Dear colleague,

A radial third-order distortion, fitted with a magnification alone, returns a nonzero magnification even when your wafer has no linear scale error, and it leaves a residual of fixed shape. I derive both results below, show how they depend on the marks you measure and on the criterion of the fit, and then put in numbers for a silicon wafer.

Premises and conventions

The wafer is a disc of radius R with the origin at its centre. A point has the position vector 𝐫 = (x, y), of length r and polar angle θ, and I write ρ = r/R. The displacement 𝐮 is the position of a printed mark minus the position of its reference mark. A radial component counts as positive when it points outward.

The first premise is that the true displacement is

𝐮 = c r² 𝐫,   (1)

where c is a nonzero constant of either sign with the dimension of inverse length squared. The field is radial, with radial component c r³. Its value at the edge is A = cR³.

The second premise is that you fit the model M𝐫. The magnification M is a pure number, the departure of the scale factor from one. Correcting the wafer means subtracting the model from the displacement at the same position, so the residual is

𝐞 = 𝐮 − M𝐫 = (c r² − M) 𝐫.   (2)

The third premise is that both components of 𝐮 are read without noise and that M minimises the mean square S(M) = ⟨|𝐞|²⟩. The brackets denote the average over the marks, all with equal weight. By the rms vector residual I mean the square root of S, which includes both components.

The fourth premise is that the sample is dense and uniform over the whole disc. I take this to mean that the average over marks is the average over area:

⟨f⟩ = (1/(πR²)) ∫ dθ ∫ f r dr,

with θ running from 0 to 2π and r from 0 to R.

Step 1. The moments of the disc

For f = rⁿ with n ≥ 0, the angular integral gives 2π and the radial integral gives Rⁿ⁺²/(n + 2). Hence ⟨rⁿ⟩ = 2Rⁿ/(n + 2), and the three moments we need are

⟨r²⟩ = R²/2,   ⟨r⁴⟩ = R⁴/3,   ⟨r⁶⟩ = R⁶/4.   (3)

Step 2. The fitted magnification

Since 𝐫·𝐫 = r², equation (2) gives |𝐞|² = (c r² − M)² r². Expanding the square and averaging term by term, we have

S(M) = c²⟨r⁶⟩ − 2Mc⟨r⁴⟩ + M²⟨r²⟩.   (4)

The derivative is dS/dM = −2c⟨r⁴⟩ + 2M⟨r²⟩. The second derivative, 2⟨r²⟩, is positive, so the zero of the first derivative is the unique minimum. I call it M₀ and insert the moments (3):

M₀ = c⟨r⁴⟩/⟨r²⟩ = (2/3) cR² = (2/3)(A/R).   (5)

The fitted magnification has the sign of c, and at the edge it accounts for two thirds of the true displacement.

Step 3. The rms residual

With the moments (3), equation (4) reads

S(M) = c²R⁶/4 − (2/3) McR⁴ + M²R²/2.

The two terms containing M equal (R²/2)(M − M₀)² − (R²/2)M₀², and (R²/2)M₀² = (2/9) c²R⁶. Because 1/4 − 2/9 = 1/36, completing the square gives

S(M) = c²R⁶/36 + (R²/2)(M − M₀)².   (6)

At M = M₀ the second term vanishes, and the rms vector residual is

σ = |c|R³/6 = |A|/6.   (7)

Equations (5) and (7) are the main result. Equation (6) also shows that no choice of magnification brings the rms over the disc below σ.

Before correction the mean square is S(0) = A²/4, so the rms is |A|/2. The fit therefore divides the rms by 3 and removes 8/9 of the mean square.

Step 4. The shape of the residual

Putting (5) into (2), we find a radial residual with the component

eᵣ = A (ρ³ − 2ρ/3).   (8)

It vanishes at the centre and on the circle ρ = √(2/3). For positive c it points inward inside that circle, where the fit overcorrects, and outward beyond it.

The derivative of (8) with respect to ρ is A(3ρ² − 2/3), which vanishes at ρ = √2/3. There the residual has its interior extremum, eᵣ = −(4√2/27)A. From that radius it changes monotonically to the edge value A/3. Since 4√2/27 is less than 1/3, the largest residual on the wafer lies at the edge and has the length |A|/3 = 2σ.

The Cartesian components are eᵣ cos θ and eᵣ sin θ. The angular averages of cos θ and sin θ vanish, and those of their squares are 1/2. If you report x and y separately, each therefore has zero mean and the standard deviation σ/√2.

Step 5. The other linear terms

Suppose you enlarge the model to 𝐭 + B𝐫, where 𝐭 is a translation and B is the matrix of a general linear map of the plane. These six parameters include separate magnifications along x and y, rotation and shear. Write x₁ = x and x₂ = y. Setting the derivatives of the mean square with respect to tⱼ and Bⱼₖ to zero gives

tⱼ + Σₗ Bⱼₗ⟨xₗ⟩ = ⟨uⱼ⟩,

tⱼ⟨xₖ⟩ + Σₗ Bⱼₗ⟨xₗxₖ⟩ = ⟨uⱼxₖ⟩.

Both 𝐫 and 𝐮 change sign under inversion through the centre, which maps the disc onto itself. Their averages vanish, so the first equation gives 𝐭 = 0. The angular average of cos θ sin θ is zero, and with the averages of the squares from Step 4 we obtain

⟨xₗxₖ⟩ = δₗₖ⟨r²⟩/2,   ⟨uⱼxₖ⟩ = δⱼₖ c⟨r⁴⟩/2,

where δ is the Kronecker symbol. The second equation then gives Bⱼₖ = M₀δⱼₖ. The full linear fit returns the same isotropic magnification, with no translation, rotation or shear, and leaves the same residual (8).

Step 6. The aliasing

Now let the wafer also have a true magnification m, so that 𝐮 = m𝐫 + c r² 𝐫. The residual is (2) with M replaced by M − m. The minimum therefore lies at

M = m + (2/3) cR²,   (9)

and the residual is still (8). All wafers with the same value of m + (2/3)cR² return the same fitted magnification. This is the aliasing: the omitted cubic term is reported as a linear one. It was derived for a dense sample without noise, so it is a bias of the model that survives in the limit of infinitely many marks.

Its origin is that the fields 𝐫 and r²𝐫 are not orthogonal over the disc: their mean scalar product is ⟨r⁴⟩, which is positive. The cubic field splits as

c r² 𝐫 = (2/3) cR² 𝐫 + c (r² − 2R²/3) 𝐫.

The second part is orthogonal to 𝐫, because ⟨r⁴⟩ − (2/3)R²⟨r²⟩ = 0 by (3). The fit takes up the first part and leaves the second.

To separate m from c, fit M𝐫 + C r²𝐫 with both M and C free. The residual is then (m − M)𝐫 + (c − C)r²𝐫, and the two conditions for a minimum are

⟨r²⟩(M − m) + ⟨r⁴⟩(C − c) = 0,

⟨r⁴⟩(M − m) + ⟨r⁶⟩(C − c) = 0.   (10)

Their determinant is R⁸/8 − R⁸/9 = R⁸/72, which is not zero, so the unique solution is M = m and C = c. When you add the cubic term to the model, the reported magnification thus changes by −(2/3)cR² on the same data.

Step 7. The dependence on the sample

Return to m = 0 and drop the fourth premise. Equation (4) holds for any average over marks, so marks at radii rᵢ, not all at the centre, give

M = c Σ rᵢ⁴ / Σ rᵢ².   (11)

If your marks lie on a single ring of radius a, this is M = ca², and by (2) the residual vanishes at every mark. The mean square over the whole wafer follows from (6):

S = A² [1/36 + (1/2)(a²/R² − 2/3)²].   (12)

A ring at a = √(2/3) R reproduces the magnification of the dense sample. A ring at the edge gives M = cR² and S = A²/12, so the rms over the wafer is √3 σ although the measured residual is zero.

For N marks, multiplying out the sums shows that the determinant of (10) is 1/N² times the sum of rᵢ² rⱼ² (rᵢ² − rⱼ²)² over all pairs of marks. You can therefore separate m from c if and only if the sample contains at least two different nonzero radii.

Step 8. The dependence on the criterion

Suppose you minimise the largest residual on the disc instead of the mean square. With M = kcR², the radial residual is A(ρ³ − kρ). For k = 3/4, put ρ = cos φ; the triple-angle identity turns the residual into (A/4) cos 3φ, whose largest magnitude is |A|/4. For smaller k, the magnitude at the edge, |A|(1 − k), exceeds |A|/4. For larger k, the magnitude at ρ = 1/2, which is |A|(k/2 − 1/8), exceeds |A|/4.

The optimum under this criterion is therefore M = (3/4)cR², for which (6) gives S = A²/32. The factor 2/3 in (5) belongs to least squares on a uniformly sampled disc.

Numerical illustration

Take a silicon wafer of diameter 300 mm, so that R = 150 mm, with no true magnification and an outward cubic displacement of A = 10 nm at the edge. Then c = A/R³ = 2.96 × 10⁻⁶ nm/mm³, and the rms displacement before correction is 5 nm.

For a dense uniform sample, equation (5) gives the fitted magnification M₀ = 0.0444 ppm, which corresponds to 6.67 nm at the edge. For comparison, let a freely expanding wafer be warmed uniformly by ΔT after printing, so that the printed marks move with it, and measure them against reference positions that stay fixed. This wafer has the true magnification m = αΔT, where α is its linear expansion coefficient, taken as constant over ΔT. With the compiled value α = 2.6 ppm/K for silicon at 293 K (Kaye and Laby Online, NPL), equation (9) shows that your fit would return the same magnification for a wafer with no cubic distortion that was warmer by 17.1 mK.

The warmed wafer would leave no residual, whereas the cubic distortion leaves the pattern (8). That pattern points inward near the centre, reaches an inward extremum of 2.10 nm at r = 70.7 mm, passes through zero at r = 122 mm, and rises to 3.33 nm outward at the edge. Its standard deviation is 1.18 nm along each axis, and by (7) the rms vector residual is σ = 1.67 nm.

The radial displacement is plotted against r for this wafer, with R = 150 mm and A = 10 nm: the true cubic c r³, the fitted line M₀r and their difference, the residual (8). The line lies above the cubic out to r = 122 mm, so the fit overcorrects there and the residual points inward. Beyond that radius the cubic overtakes the line, and the residual rises to its largest magnitude, 3.33 nm, at the edge.

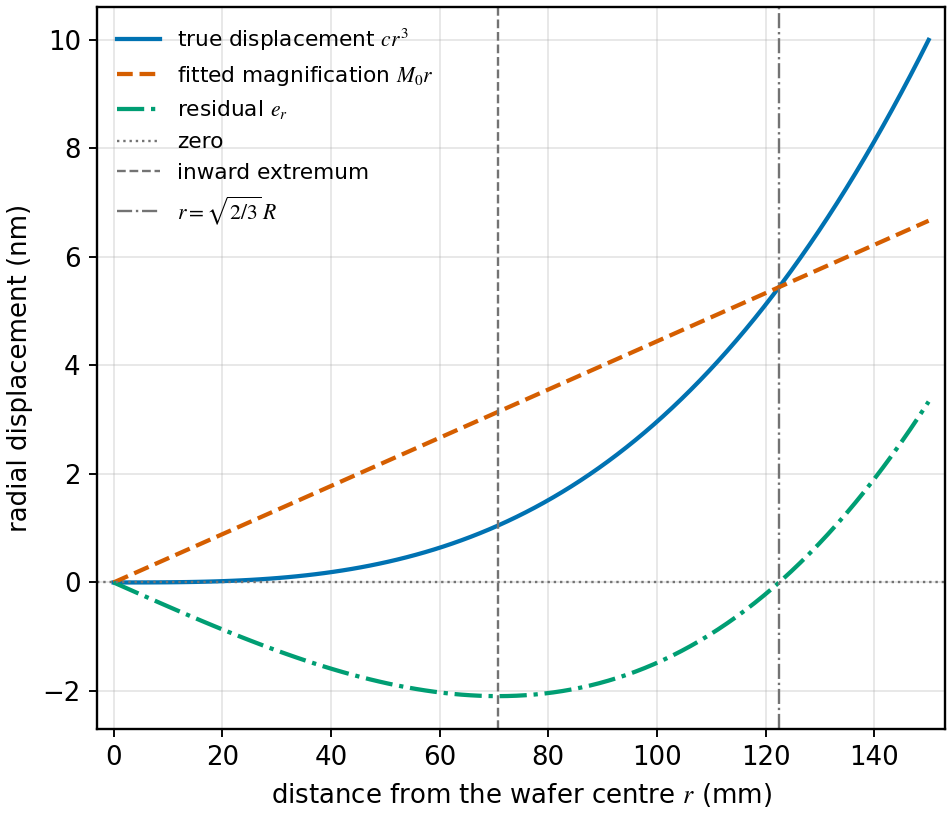

